# Two-phase field and tie lines in the solvent corner of a dilute ternary

A solvent A contains small amounts of two solutes B and C. Near the melting point of A, a liquid solution (L) coexists with a solid solution (s). The six problems below derive the boundaries of this two-phase field and the direction of its tie lines, then apply both to a model of the copper corner of Cu–Sn–Zn.

**Conventions.**

- Pressure is fixed, $x_i$ is a mole fraction, and $x_A = 1-x_B-x_C$. Sums over $i$ or $j$ run over the solutes B and C.
- $T_m$ is the melting temperature of pure A, and $\Delta H>0$ is its molar enthalpy of fusion at $T_m$.
- The partition coefficient is $k_i = x_i^s/x_i^L$.
- "First order" means that terms quadratic in the small quantities $x_B$, $x_C$ and $(T_m-T)/T_m$ are dropped. $O(2)$ denotes such terms.
- In the composition plane $x_B$ is the horizontal and $x_C$ the vertical rectangular coordinate. A slope is a ratio of composition changes, $\Delta x_C/\Delta x_B$.
- The activity coefficient of the solvent obeys $\gamma_A\to1$ in pure A, in each phase. Those of the solutes have finite values $\gamma_i^\infty$ at infinite dilution and can be expanded in $x_B$ and $x_C$.

## Problem 1. What drives pure solvent to freeze?

Let $\Delta G_A(T)=\mu_A^{0L}-\mu_A^{0s}$ be the difference between the molar Gibbs energies of pure liquid A and pure solid A. Find $\Delta G_A/(RT)$ to first order in $T_m-T$.

**Solution.** The Gibbs–Helmholtz relation reads

$$\frac{d}{dT}\left(\frac{\Delta G_A}{T}\right)=-\frac{\Delta H(T)}{T^2}.$$

At $T_m$ the pure phases coexist, so $\Delta G_A(T_m)=0$. Integration from $T$ to $T_m$ gives

$$g(T)\equiv\frac{\Delta G_A}{RT}=\int_T^{T_m}\frac{\Delta H(T')}{RT'^2}\,dT'.$$

If $\Delta H$ is constant, the integral is

$$g=\frac{\Delta H\,(T_m-T)}{R\,T\,T_m}.$$

For a smoothly varying $\Delta H(T)$, the first-order term contains the integrand at $T_m$. In both cases

$$g=\theta+O(2),\qquad \theta\equiv\frac{\Delta H\,(T_m-T)}{R\,T_m^2}.$$

The number $\theta$ is positive below $T_m$.

## Problem 2. Does the solvent feel the solute interactions?

Within one phase at fixed $T$, write the solute activity coefficients as

$$\ln\gamma_i=\ln\gamma_i^\infty+\sum_j\varepsilon_{ij}x_j+O(2).$$

The interaction coefficient $\varepsilon_{ij}$ is the derivative of $\ln\gamma_i$ with respect to $x_j$ at infinite dilution. The other solute fraction is held fixed, and $x_A$ makes up the balance. Find $\ln a_A$, the logarithm of the solvent activity, to first order.

**Solution.** Move away from pure A along a ray $x_i=t\,n_i$ with fixed $n_B$ and $n_C$. The Gibbs–Duhem relation at fixed temperature and pressure is

$$x_A\,d\ln\gamma_A+\sum_i x_i\,d\ln\gamma_i=0.$$

The ideal parts have dropped out because the mole fractions sum to one. Insert the expansion of $\ln\gamma_i$:

$$\frac{d\ln\gamma_A}{dt}=-t\sum_{i,j}\varepsilon_{ij}n_in_j+O(t^2).$$

Integrate from $t=0$, where $\gamma_A=1$:

$$\ln\gamma_A=-\frac12\sum_{i,j}\varepsilon_{ij}x_ix_j+O(t^3).$$

The interactions therefore enter the solvent activity at second order. To first order,

$$\ln a_A=\ln(1-x_B-x_C)+\ln\gamma_A=-(x_B+x_C)+O(2).$$

**Check on a definite model.** Take the molar excess Gibbs energy

$$\frac{G^{ex}}{RT}=w_{AB}x_Ax_B+w_{AC}x_Ax_C+w_{BC}x_Bx_C.$$

Differentiation with respect to mole numbers gives $\varepsilon_{BB}=-2w_{AB}$, $\varepsilon_{CC}=-2w_{AC}$ and $\varepsilon_{BC}=w_{BC}-w_{AB}-w_{AC}$. It also gives

$$\ln\gamma_A=w_{AB}x_B^2+w_{AC}x_C^2+(w_{AB}+w_{AC}-w_{BC})x_Bx_C,$$

which agrees with the quadratic form above.

## Problem 3. Where are the phase boundaries?

Find the liquidus and the solidus in an isothermal section, to first order.

**Solution.** Start with the solutes. At leading order each one obeys Henry's law in both phases, $\mu_i=\mu_i^\infty+RT\ln x_i$. Equal chemical potentials then give

$$k_{i0}(T)=\frac{x_i^s}{x_i^L}=\exp\left(\frac{\mu_i^{\infty L}-\mu_i^{\infty s}}{RT}\right).$$

This is one number per solute in an isothermal section. In this problem and the next, $k_i$ stands for $k_{i0}$.

Now equate the chemical potentials of the solvent:

$$\mu_A^{0L}+RT\ln a_A^L=\mu_A^{0s}+RT\ln a_A^s
\quad\Rightarrow\quad \ln a_A^s-\ln a_A^L=g.$$

With the results of Problems 1 and 2 this becomes

$$(x_B^L+x_C^L)-(x_B^s+x_C^s)=\theta.$$

Substituting $x_i^s=k_ix_i^L$ gives the **liquidus**:

$$\boxed{(1-k_B)\,x_B^L+(1-k_C)\,x_C^L=\frac{\Delta H\,(T_m-T)}{R\,T_m^2}}$$

Substituting $x_i^L=x_i^s/k_i$ instead gives the **solidus**:

$$\left(\frac1{k_B}-1\right)x_B^s+\left(\frac1{k_C}-1\right)x_C^s=\theta.$$

Both boundaries are straight lines. For $k_i<1$ and $T<T_m$, they meet the axis of solute $i$ at

$$x_i^L=\frac{\theta}{1-k_i},\qquad x_i^s=\frac{k_i\,\theta}{1-k_i}.$$

When neither coefficient equals one, comparing the two equations shows that the lines are parallel if and only if $k_B=k_C$.

**Ideal solvent.** Suppose that $\gamma_A=1$ in both phases and that the $k_i$ are constant in the section. The solvent condition can then be kept without expansion:

$$1-\sum_i k_ix_i^L=e^{g}\left(1-\sum_i x_i^L\right)
\quad\Rightarrow\quad
\sum_i\left(e^{g}-k_i\right)x_i^L=e^{g}-1.$$

This liquidus is straight as well. For small $g$ it reduces to the boxed equation. Problem 6 uses it to measure the error of the first-order form.

## Problem 4. Which way do the tie lines point?

Find the slope of a tie line. Then find the tie line that passes through a given overall composition $(z_B,z_C)$.

**Solution.** A tie line joins the solid $(k_Bx_B^L,\,k_Cx_C^L)$ to the liquid $(x_B^L,\,x_C^L)$. Subtracting the coordinates gives its slope $m$:

$$\boxed{m=\frac{(1-k_C)\,x_C^L}{(1-k_B)\,x_B^L}}$$

Two consequences follow.

1. The straight line from the solvent corner to the liquid point has slope $r=x_C^L/x_B^L$. Hence $m/r=(1-k_C)/(1-k_B)$. For $x_B^L,x_C^L>0$ and $k_B\neq1$, the tie line points at the corner if and only if $k_B=k_C$.
2. The solvent condition of Problem 3 fixes the difference in total solute content between the ends of a tie line. It equals $\theta$ for every tie line in the section.

To select a tie line, let $f$ be the mole fraction of the alloy that is liquid. The solute balance is $z_i=f\,x_i^L+(1-f)\,k_i\,x_i^L$, so

$$x_i^L=\frac{z_i}{k_i+f(1-k_i)}.$$

Insert this into the liquidus equation:

$$F(f)\equiv\sum_i\frac{(1-k_i)\,z_i}{k_i+f(1-k_i)}=\theta.$$

The derivative is

$$F'(f)=-\sum_i\frac{(1-k_i)^2z_i}{[k_i+f(1-k_i)]^2}.$$

It is negative when both $z_i$ are positive and at least one $k_i$ differs from one. There is then at most one solution, and it lies in $0\le f\le1$ when $F(1)\le\theta\le F(0)$. The value $F(1)$ is the left side of the liquidus equation at the overall composition, and $F(0)$ is that of the solidus equation. The two inequalities therefore state that the alloy lies between the boundaries.

## Problem 5. How do interactions turn the tie lines?

Find the first-order composition dependence of $k_B$ and $k_C$. Then find the resulting change of the tie-line slope at a fixed solute ratio $r$ in the liquid.

**Solution.** With activity coefficients included, equal chemical potentials of B give

$$\ln k_B=\ln k_{B0}(T)+\ln\frac{\gamma_B^L}{\gamma_B^{\infty L}}-\ln\frac{\gamma_B^s}{\gamma_B^{\infty s}}.$$

Expand both logarithms as in Problem 2, with $x_j^s=k_{j0}x_j^L$ at this order:

$$\boxed{\ln k_B=\ln k_{B0}(T)+\left(\varepsilon_{BB}^L-k_{B0}\,\varepsilon_{BB}^s\right)x_B^L+\left(\varepsilon_{BC}^L-k_{C0}\,\varepsilon_{BC}^s\right)x_C^L}$$

The equation for C follows by exchanging the labels B and C. The cross coefficients satisfy $\varepsilon_{BC}=\varepsilon_{CB}$ in each phase, because the mixed second derivatives of the Gibbs energy with respect to mole numbers are equal.

**The temperature in $k_{B0}$.** The coefficient $k_{B0}$ belongs to the temperature $T$ of the section. On the liquidus,

$$T_m-T=\frac{RT_m^2}{\Delta H}\sum_i(1-k_i)x_i^L$$

is itself of first order in composition. Replacing $k_{B0}(T)$ by $k_{B0}(T_m)$ would thus drop a first-order term of $\ln k_B$, unless $d\ln k_{B0}/dT$ vanishes at $T_m$.

**Boundaries.** A first-order change of $k_i$ alters the product $k_ix_i^L$ at second order. The straight boundaries of Problem 3 therefore stand at first order, with interactions present.

**Tie lines.** Write $\delta_i=\ln(k_i/k_{i0})$. The slope is $m=r(1-k_C)/(1-k_B)$. Differentiating its logarithm at fixed $r$ gives

$$\frac{\delta m}{m}=\frac{k_{B0}}{1-k_{B0}}\,\delta_B-\frac{k_{C0}}{1-k_{C0}}\,\delta_C.$$

The weight $k/(1-k)$ grows without bound as $k$ approaches one from below. The slope is then sensitive to small changes of that partition coefficient.

## Problem 6. The copper corner of Cu–Sn–Zn

A copper-rich metal contains tin and zinc at overall mole fractions of 0.01 and 0.03. It is held at 1330 K. Find the two-phase field, the liquid fraction, the tie line and the effect of interactions.

**Model.** Set A = Cu, B = Sn and C = Zn. All material parameters here are assumed, so the results belong to the model.

- Solvent: $T_m=$ 1350 K and $\Delta H=$ 13 kJ/mol.
- Partition coefficients at the temperature of the section: $k_{Sn,0}=$ 0.3 and $k_{Zn,0}=$ 0.8.
- Interaction coefficients at the same temperature:

| Pair | Liquid | Solid |
|---|---|---|
| Sn–Sn | 6 | 10 |
| Zn–Zn | 2 | 3 |
| Sn–Zn | 3 | 2 |

**Solution, step 1: boundaries.** The driving force is $\theta=$ 0.0172. Problem 3 gives the axis intercepts, as mole fractions:

| Axis | Solidus | Liquidus |
|---|---|---|
| Sn | 0.00735 | 0.0245 |
| Zn | 0.0686 | 0.0858 |

Straight lines through the two intercepts in each column complete the field.

**Step 2: position of the alloy.** The overall composition gives $F(1)=$ 0.0130 and $F(0)=$ 0.0308. Since $\theta$ lies between these values, the alloy is partly liquid.

**Step 3: tie line.** Solving $F(f)=\theta$ gives a liquid fraction $f=$ 0.522. The ends of the tie line are:

| Phase | Sn | Zn |
|---|---|---|
| Liquid | 0.0150 | 0.0332 |
| Solid | 0.00451 | 0.0265 |

Its slope is $m=$ 0.630, while the line from the copper corner to the liquid point has slope $r=$ 2.21. The tie line is the flatter of the two. More zinc than tin is present in the liquid, yet the two phases differ more in tin than in zinc.

The extended tie line misses the copper corner and meets the zinc axis at $x_{Zn}=$ 0.0237, whereas the steeper line through the same liquid point starts at the corner. Both are drawn with the first-order boundaries at 1330 K, for $k_{Sn,0}=$ 0.3 and $k_{Zn,0}=$ 0.8; the tie line proper is the part between its two marked ends, and it contains the alloy. Past its intercept, the solidus curve is continued along the tin axis, which closes the two-phase field there.

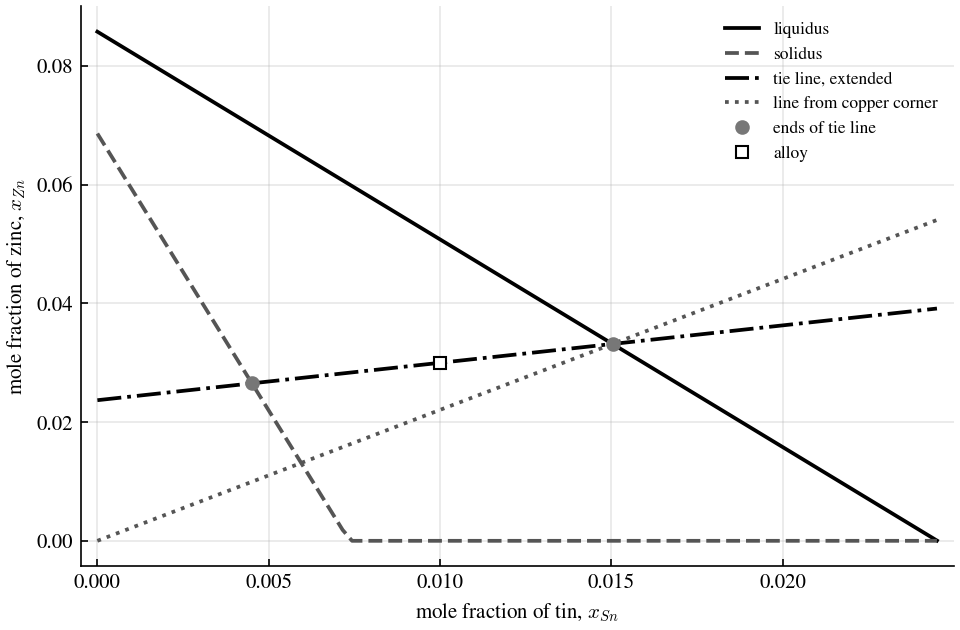

**Step 4: error of the first-order form.** Keep the same $k_{i0}$, take $\Delta H$ constant, and use the ideal-solvent liquidus of Problem 3 without expansion. The liquid fraction becomes 0.556 and the slope 0.649. The first-order slope differs from this value by less than one part in twenty.

**Step 5: interactions.** At the liquid composition of step 3, the boxed result of Problem 5 gives

- $\delta_{Sn}=$ 0.0915,
- $\delta_{Zn}=$ 0.0228.

Both partition coefficients rise. The weights $k/(1-k)$ are 0.429 for tin and 4 for zinc, so the smaller shift of zinc has the larger effect on the slope. The sum is $\delta m/m=$ −0.0520. At the same solute ratio in the liquid, the slope falls from 0.630 to 0.598, and the tie line turns toward the tin axis.

**Result.** Two partition coefficients and $\theta$ fix the straight boundaries. The solute ratio in the liquid then fixes the direction of each tie line, and the interaction coefficients supply its first-order rotation.